Dear Ingrid,

You want the valence correlation energy of H₂O, the oxidant you feed to your silicon furnace, at the coupled-cluster level and at the basis-set limit. You have coupled cluster in one modest basis and MP2 at the limit. There are two ways to combine them: add the small-basis difference between the methods, or multiply by their small-basis ratio. Below I derive the error of each, show which way it points, and find the condition under which one beats the other.

1. Premises and notation

A correlation energy here is the energy of a method minus the Hartree–Fock energy in the same basis. It is negative. Valence means that the 1s core of oxygen is left uncorrelated. Geometry and core treatment are the same in all calculations.

The bases are the correlation-consistent sets cc-pVXZ, labelled by the cardinal number X: 2 for cc-pVDZ, 3 for cc-pVTZ, 4 for cc-pVQZ. The small basis has X = S. I use capitals for limits and lower case for the small basis:

M = MP2 correlation energy at the basis-set limit
C = coupled-cluster correlation energy at the basis-set limit
m = MP2 correlation energy in basis S
c = coupled-cluster correlation energy in basis S

The central premise is that each method follows an inverse-cube law in every basis used:

E(X) = E(limit) + A X⁻³.

The amplitude A is A_M for MP2 and A_C for coupled cluster. I take both to be positive, so the energies descend to their limits as X grows. With s = S⁻³ the premise reads

m = M + A_M s,
c = C + A_C s. (1)

All four energies M, C, m and c are taken to be negative. Hence M < m < 0 and C < c < 0.

The error of an estimate is the estimate minus C. Because C is negative, a negative error means that the estimate is too low, so it overshoots the magnitude of the correlation energy. The target C is the limit of the chosen coupled-cluster level, for instance CCSD(T). The errors below are therefore basis-set errors, and they say nothing about the error of that level itself.

2. What the two estimates carry over

The additive estimate is

E_add = M + (c − m). (2)

The scaled, or multiplicative, estimate is

E_mul = M c/m. (3)

Subtract C from each. For the additive form,

E_add − C = (c − m) − (C − M).

For the scaled form, take M out as a factor:

E_mul − C = M (c/m − C/M).

These two lines do not use the inverse-cube law. The first says that the additive estimate is right when the difference between the methods is the same in basis S as at the limit. The second says that the scaled estimate is right when their ratio is the same. The law now tells us how far the difference and the ratio move.

3. The additive error

Insert (1) into (2):

E_add = M + (C + A_C s) − (M + A_M s).

The two M cancel, and what remains is C plus a term in s:

δ_add = E_add − C = (A_C − A_M) S⁻³. (4)

No power of s has been dropped, so (4) holds for any S that obeys the premises.

The sign follows at once. If A_M > A_C, then δ_add < 0 and the additive estimate overshoots the magnitude of the correlation energy. The reason is visible in (2). Rewritten as c + (M − m), the estimate lowers the small-basis coupled-cluster energy by the MP2 basis-set correction, whose size is A_M s. The correction that coupled cluster needs has size A_C s. If MP2 needs more than coupled cluster does, the estimate goes too far. If A_M < A_C it stops short, and if the amplitudes are equal it lands on C.

We can also ask when the correction is worth making. Without it, the error is c − C = A_C s. The correction reduces the absolute error when

|A_C − A_M| < A_C.

For positive amplitudes this means A_M < 2 A_C. The additive form therefore improves on plain coupled cluster in basis S until the MP2 amplitude reaches twice the coupled-cluster one.

4. The scaled error

Put (3) and C over the common denominator m:

E_mul − C = (M c − C m)/m.

Insert (1) into the numerator:

M c − C m = M (C + A_C s) − C (M + A_M s) = s (M A_C − C A_M).

The products M C have cancelled, so the error is proportional to s at lowest order. For the denominator, define

f = m/M = 1 + A_M s/M.

This is the fraction of the limiting MP2 correlation energy that basis S recovers. Since M < m < 0, we have 0 < f < 1. Define also the ratio of the two limits,

r = C/M.

Dividing the numerator by m = f M gives

δ_mul = E_mul − C = (A_C − r A_M) S⁻³ / f. (5)

This too is free of truncation. To get the leading order, let s become small with the limits and amplitudes fixed. Then f tends to 1, and

δ_mul ≈ (A_C − r A_M) S⁻³. (6)

Compare (6) with (4). The ratio r = C/M now multiplies the MP2 amplitude. The leading term vanishes when A_C/C = A_M/M, that is, when both methods miss the same fraction of their own limit. The additive error vanishes when both miss the same amount of energy.

The step from (5) to (6) has a cost that we can state. Call the right side of (6) δ_lead. From (5), δ_lead = f δ_mul, so

δ_mul − δ_lead = (1 − f) δ_mul.

The leading-order formula thus misses a fraction 1 − f of the scaled error. That is the same fraction of the MP2 correlation energy that basis S fails to recover. Because f < 1, formula (6) makes a nonzero error look smaller than it is.

5. The gap between the estimates

You can find the gap between the two estimates without knowing C. Let

q = c/m

be the small-basis ratio of the methods. Write M = m + (M − m) in (3):

E_mul = c [1 + (M − m)/m] = c + q (M − m).

The additive estimate is c + (M − m). Subtracting,

E_mul − E_add = (q − 1)(M − m) = −(q − 1) A_M s. (7)

Both forms add an MP2 basis-set correction to c, and the scaled form first stretches it by q. If coupled cluster gives more correlation energy than MP2 in basis S, then q > 1 and the scaled estimate is the lower one. If q < 1 it is the higher one, and if q = 1 the two coincide.

Now combine this with the sign of (4). When A_M > A_C and q > 1,

E_mul < E_add < C < c.

Both estimates overshoot in magnitude, and the scaled one overshoots more. In this case multiplying makes matters worse.

6. When scaling wins

Scaling can also win. To find out when, compare the squares of the errors:

δ_mul² − δ_add² = (δ_mul − δ_add)(δ_mul + δ_add).

The first factor is the gap (7). For q > 1 it is negative. The scaled estimate then has the smaller absolute error precisely when the second factor is positive, which means that the midpoint of the two estimates lies above C.

Let k = A_C/A_M. Divide the sum of (4) and (5) by the positive quantity A_M s. The condition becomes

(k − r)/f + (k − 1) > 0.

Multiply by f, which is positive, and collect the terms in k:

k (1 + f) > r + f,

so that

k > (r + f)/(1 + f). (8)

For q < 1 the first factor is positive and the inequality in (8) reverses. As f tends to 1 the threshold tends to (1 + r)/2, halfway between the additive ideal k = 1 and the scaled ideal k = r.

So neither form is better in general. The choice depends on k, and k requires information about how coupled cluster converges. A single coupled-cluster calculation in basis S cannot supply it: for a given c, different pairs of C and A_C satisfy (1).

7. Reading the sign from a second basis

Suppose you can afford both methods in one larger basis with cardinal number T > S. Let D(X) be the coupled-cluster energy minus the MP2 energy in basis X. By the premise,

D(X) = (C − M) + (A_C − A_M) X⁻³.

Subtracting the value at T from that at S removes the unknown limit:

D(S) − D(T) = (A_C − A_M)(S⁻³ − T⁻³) = δ_add [1 − (S/T)³].

Therefore

δ_add = [D(S) − D(T)] / [1 − (S/T)³]. (9)

The bracket in the denominator is positive, so the sign of D(S) − D(T) is the sign of the additive error. If the difference between the methods is more negative in the small basis than in the larger one, the additive estimate made in the small basis overshoots.

The MP2 limit comes from two MP2 energies in the same way. Multiply the law by X³ to get X³ E(X) = X³ M + A_M. Do this for S and T and subtract; the amplitude drops out:

M = [T³ E(T) − S³ E(S)] / (T³ − S³).

If the M you use is off by a small amount ε, then (2) passes on ε and (3) passes on q ε. For q > 1 the scaled form amplifies an error in the MP2 limit.

8. Two cautions about the ratio

First, apply the ratio to correlation energies and not to total energies. Suppose that the Hartree–Fock energy h is the same in basis S as at the limit, and that you scale the totals. The resulting correlation energy is

(M + h)(c + h)/(m + h) − h.

Since (M + h)/(m + h) = 1 + (M − m)/(m + h), this equals

c + (M − m)(c + h)/(m + h).

The stretching factor is now (c + h)/(m + h) in place of q. As h goes to minus infinity it tends to 1, and the result tends to the additive estimate. Formula (5) does not describe such a calculation. The additive form is indifferent to h, because h cancels in the difference of the methods.

Second, consider two molecules, 1 and 2, so far apart that each of the energies M, m and c is the sum of the molecular values. The additive estimate (2) is linear in these energies, so the estimate for the pair is the sum of the separate estimates. The scaled form is not linear. With g = M/m and q = c/m for each molecule, placing everything over a common denominator gives

E_mul(pair) − E_mul(1) − E_mul(2) = −[m₁m₂/(m₁ + m₂)] (g₁ − g₂)(q₁ − q₂).

To see this, write M = g m and c = q m. The left side, multiplied by m₁ + m₂, is

(g₁m₁ + g₂m₂)(q₁m₁ + q₂m₂) − (m₁ + m₂)(g₁q₁m₁ + g₂q₂m₂).

The terms in m₁² and m₂² cancel. The terms in m₁m₂ have the coefficient g₁q₂ + g₂q₁ − g₁q₁ − g₂q₂ = −(g₁ − g₂)(q₁ − q₂), as claimed. The mismatch vanishes if the molecules share either ratio, as two identical molecules do. Otherwise, a scaled energy for the pair is inconsistent with the scaled energies of its parts. For an energy difference between separated and combined species, compute the reference in a matching way or use the additive form.

9. Illustration: a model of H₂O in cc-pVTZ

For cc-pVTZ the cardinal number is S = 3, so s = 0.0370. I take a model molecule of the H₂O kind with four assumed parameters, chosen round. They are not computed or measured values for real water. The energy unit is the millihartree, 1 mEh = 10⁻³ Eh, which is 27.2 meV.

Assumed MP2 limit: M = −300 mEh
Assumed coupled-cluster limit: C = −308 mEh
Assumed MP2 amplitude: A_M = 1000 mEh
Assumed coupled-cluster amplitude: A_C = 900 mEh

Equation (1) gives the energies in the small basis:

m = -262.96 mEh
c = -274.67 mEh

The difference between the methods is c − m = -11.70 mEh in cc-pVTZ and C − M = -8.00 mEh at the limit. The ratio is q = 1.0445 in cc-pVTZ and r = 1.0267 at the limit. Neither is carried over intact.

The estimates (2) and (3) are

E_add = -311.70 mEh
E_mul = -313.35 mEh

and their errors against C are

δ_add = -3.70 mEh, or −101 meV
δ_mul = -5.35 mEh, or −146 meV

Both are negative, as they must be for A_M > A_C and q > 1, and the scaled estimate is the worse of the two. For comparison, the uncorrected coupled-cluster energy c is in error by 33.33 mEh, so either correction is an improvement in this model.

The leading-order formula (6) gives -4.69 mEh for the scaled error. Basis S recovers the fraction f = 0.8765 of the MP2 limit, and dividing the leading term by f restores the full δ_mul. The gap between the estimates from (7) is -1.65 mEh, which is the difference of the two errors.

Criterion (8) agrees with this ranking. Since q > 1, it applies as written, and the amplitude ratio k = 0.900 lies below the threshold (r + f)/(1 + f) = 1.0142.

The absolute errors of the additive and scaled estimates are compared here as k varies through A_C, with M = −300 mEh, C = −308 mEh, A_M = 1000 mEh and S = 3 held fixed. The additive error is the smaller one to the left of the threshold, where the model molecule lies, and the scaled error is the smaller one to the right of it over the range shown. Each error vanishes at its own ideal, k = 1 for the additive form and k = r for the scaled form, and the threshold lies between the two.

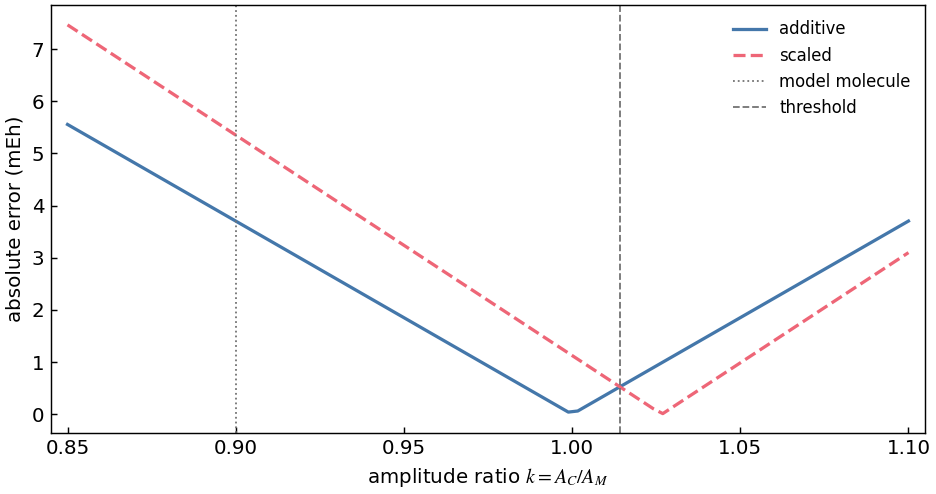

Finally, let the model be computed in cc-pVQZ as well, with T = 4. The difference between the methods there is D(T) = -9.56 mEh, less negative than in cc-pVTZ. Equation (9) turns the two differences into δ_add = -3.70 mEh, the same additive error as before, now found without knowing C. Subtracting it from E_add returns the assumed coupled-cluster limit, -308.00 mEh.

Yours,
Tomas